# Dissolution time of a gas column trapped in a blind via

A blind via of depth $H$ and uniform cross-section $A$ is immersed in a plating bath while gas fills it from mouth to bottom. The gas dissolves, and liquid enters through the mouth to take its place. The problems below find the time at which the gas is gone.

**Premises and conventions**

- The gas is ideal, consists of one species, and keeps a constant pressure $P_g$ and temperature $T$.
- Liquid occupies the via from the mouth down to a flat meniscus at depth $x(t)$, with $x(0)=0$. Gas occupies the remaining length $H-x$.
- Henry's law holds at the meniscus in the form $c_s=K_HP_g$. Here $c_s$ is the dissolved concentration in mol/m³, and $K_H$ has the unit mol/(m³ Pa).
- Stirring holds the concentration at the mouth at the bath value $c_b$, with $c_b<c_s$.
- The walls and the bottom neither absorb nor release gas, and plating has stopped.
- The liquid is incompressible, dissolved gas does not change its volume, and it moves down the via as a plug. Gas crosses it by diffusion with a constant coefficient $D$.

## Problem 1: From gas loss to meniscus speed

Let $J$ be the molar flux of gas, per unit area, from the meniscus into the liquid. Find the speed of the meniscus.

**Solution.** The ideal gas law gives the amount of gas left in the via:

$$n=\frac{P_gA(H-x)}{RT}.$$

With $P_g$ and $T$ constant, $n$ changes through $x$ alone. The loss rate $-dn/dt$ equals $AJ$, so

$$\frac{P_g}{RT}\frac{dx}{dt}=J,\qquad \frac{dx}{dt}=\frac{RT}{P_g}J .$$

The area has cancelled. Under these premises, vias of equal depth and different width have the same meniscus speed at equal flux.

## Problem 2: Flux through the liquid column

Find $J$ when the liquid column has length $x$ and its concentration profile is quasi-steady, meaning that it has the steady form belonging to the present value of $x$.

**Solution.** Measure the distance $y$ from the meniscus towards the mouth. The liquid moves with the meniscus, so it is at rest in this coordinate, and the concentration obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},\qquad c(0,t)=c_s,\qquad c(x(t),t)=c_b .$$

The quasi-steady premise sets the left side of the differential equation to zero. The profile is then a straight line:

$$c=c_s-(c_s-c_b)\frac{y}{x}.$$

Fick's first law gives the flux towards the mouth:

$$J=-D\frac{\partial c}{\partial y}=\frac{D(c_s-c_b)}{x}.$$

The flux falls as the liquid column grows, because the same concentration difference is spread over a longer path.

## Problem 3: The dissolution time

Combine the two results and find the time $t_d$ at which the meniscus reaches the bottom.

**Solution.** Insert the flux into the meniscus speed and define the dimensionless number

$$S=\frac{RT(c_s-c_b)}{P_g}=RTK_H\left(1-\frac{c_b}{K_HP_g}\right).$$

The equation of motion becomes

$$\frac{dx}{dt}=\frac{DS}{x}.$$

Separate the variables and integrate from $x=0$ at $t=0$:

$$\frac{x^2}{2}=DSt,\qquad x(t)=\sqrt{2DSt}.$$

Setting $x=H$ gives

$$\boxed{t_d=\frac{H^2}{2DRTK_H\left(1-\dfrac{c_b}{K_HP_g}\right)}}$$

Three consequences follow.

- Doubling the depth multiplies the time by four.
- Half of the gas has gone at $t_d/4$, since $x=H/2$ at that moment. The second half takes three times as long as the first.
- As $c_b$ approaches $K_HP_g$ from below, $t_d$ grows without bound. In a bath saturated at the pressure $P_g$ the column does not dissolve.

For $c_b=0$ the pressure drops out of $t_d$: a higher $P_g$ raises the amount of gas and the flux by the same factor.

## Problem 4: The cost of the quasi-steady premise

Solve the diffusion problem of Problem 2 with the time derivative kept. Compare the resulting time $t_*$ with $t_d$.

**Solution.** Try a meniscus depth $x=2\lambda\sqrt{Dt}$ with constant $\lambda>0$, and the profile

$$c=c_s-(c_s-c_b)\frac{\operatorname{erf}\!\left(y/(2\sqrt{Dt})\right)}{\operatorname{erf}\lambda}.$$

This profile satisfies the diffusion equation. It equals $c_s$ at $y=0$ and $c_b$ at $y=x(t)$. Its flux at the meniscus is

$$J=\frac{D(c_s-c_b)}{\operatorname{erf}(\lambda)\sqrt{\pi Dt}}.$$

The gas balance of Problem 1 requires $RTJ/P_g=dx/dt=\lambda\sqrt{D/t}$. Inserting $J$ fixes $\lambda$:

$$\sqrt{\pi}\,\lambda\operatorname{erf}\lambda=S .$$

The left side rises from zero without bound, so each $S>0$ has one root. The meniscus reaches the bottom at

$$t_*=\frac{H^2}{4\lambda^2D}.$$

Division by $t_d=H^2/(2DS)$ gives

$$\frac{t_*}{t_d}=\frac{S}{2\lambda^2}=\frac{\sqrt{\pi}\operatorname{erf}\lambda}{2\lambda}=\int_0^1e^{-\lambda^2s^2}\,ds .$$

The integrand lies between $1-\lambda^2s^2$ and 1. Therefore

$$1-\frac{\lambda^2}{3}\le\frac{t_*}{t_d}\le1 .$$

For small $S$ the root obeys $\lambda^2=S/2+O(S^2)$, and the expansion of the ratio is

$$\frac{t_*}{t_d}=1-\frac{S}{6}+O(S^2).$$

The boxed formula is thus the leading term for small $S$, and it overestimates the time. The reason is gas stored in the liquid: it makes the profile steeper at the meniscus than the straight line, which raises the flux there.

## Problem 5: Hydrogen in a nickel-plated blind hole

Hydrogen fills a nickel-plated blind hole of depth 300 µm at 300 K and 100 kPa. Treat it as a model system with an assumed diffusion coefficient $D$ of 5 × 10⁻⁹ m²/s and an assumed Henry constant $K_H$ of 7 × 10⁻⁶ mol/(m³ Pa). The nickel wall is inert, as the premises require.

(a) Find the dissolution time in a hydrogen-free bath and in a bath that contains 0.35 mol/m³ of dissolved hydrogen.

(b) Find the length of gas left after a soak of 300 s.

(c) Find the largest bath content that lets the column vanish within 900 s.

**Solution.** The saturation concentration is $c_s=K_HP_g$, which equals 0.700 mol/m³. The second bath is therefore half saturated.

For (a), insert the data into $S$ and $t_d$. For (b), the remaining length is $H-\sqrt{2DSt}$ with $t$ equal to the soak time. The table also lists $t_*$, found from the root $\lambda$ of Problem 4.

| Quantity | Hydrogen-free bath | Half-saturated bath |
|---|---|---|
| $S$ | 0.0175 | 0.00873 |
| $t_d$ in s | 515 | 1030 |
| $t_*$ in s | 514 | 1030 |
| Gas left after the soak, in µm | 71.1 | 138 |

Half saturation halves the concentration difference and so doubles $t_d$. In the hydrogen-free bath, $t_*$ lies below $t_d$ by 0.29 percent. The soak ends before the column has vanished in either bath.

For (c), write $t_0$ for the value of $t_d$ at $c_b=0$. The boxed formula then reads

$$t_d=\frac{t_0}{1-c_b/c_s}.$$

Requiring $t_d\le t_a$ for an allowed time $t_a>t_0$ gives

$$c_b\le c_s\left(1-\frac{t_0}{t_a}\right).$$

With the allowed time of 900 s, the limit is 0.299 mol/m³. The half-saturated bath exceeds this limit.

The dissolution time $t_d$ is plotted against the bath content $c_b$ for the hole of depth 300 µm at 300 K and 100 kPa, with $D$ held at 5 × 10⁻⁹ m²/s and $K_H$ at 7 × 10⁻⁶ mol/(m³ Pa). The curve rises from 515 s in the hydrogen-free bath, meets the allowed time at the limit just found, and steepens as $c_b$ moves towards saturation at 0.700 mol/m³.

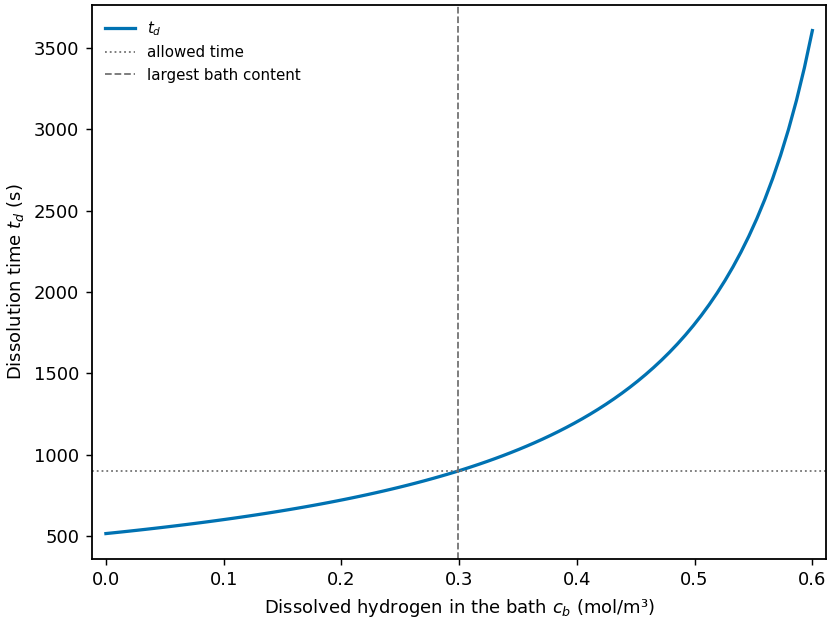

These times belong to the model with its assumed $D$ and $K_H$. For other values of these two parameters, $t_0$ scales as $1/(DK_H)$ at fixed depth and temperature.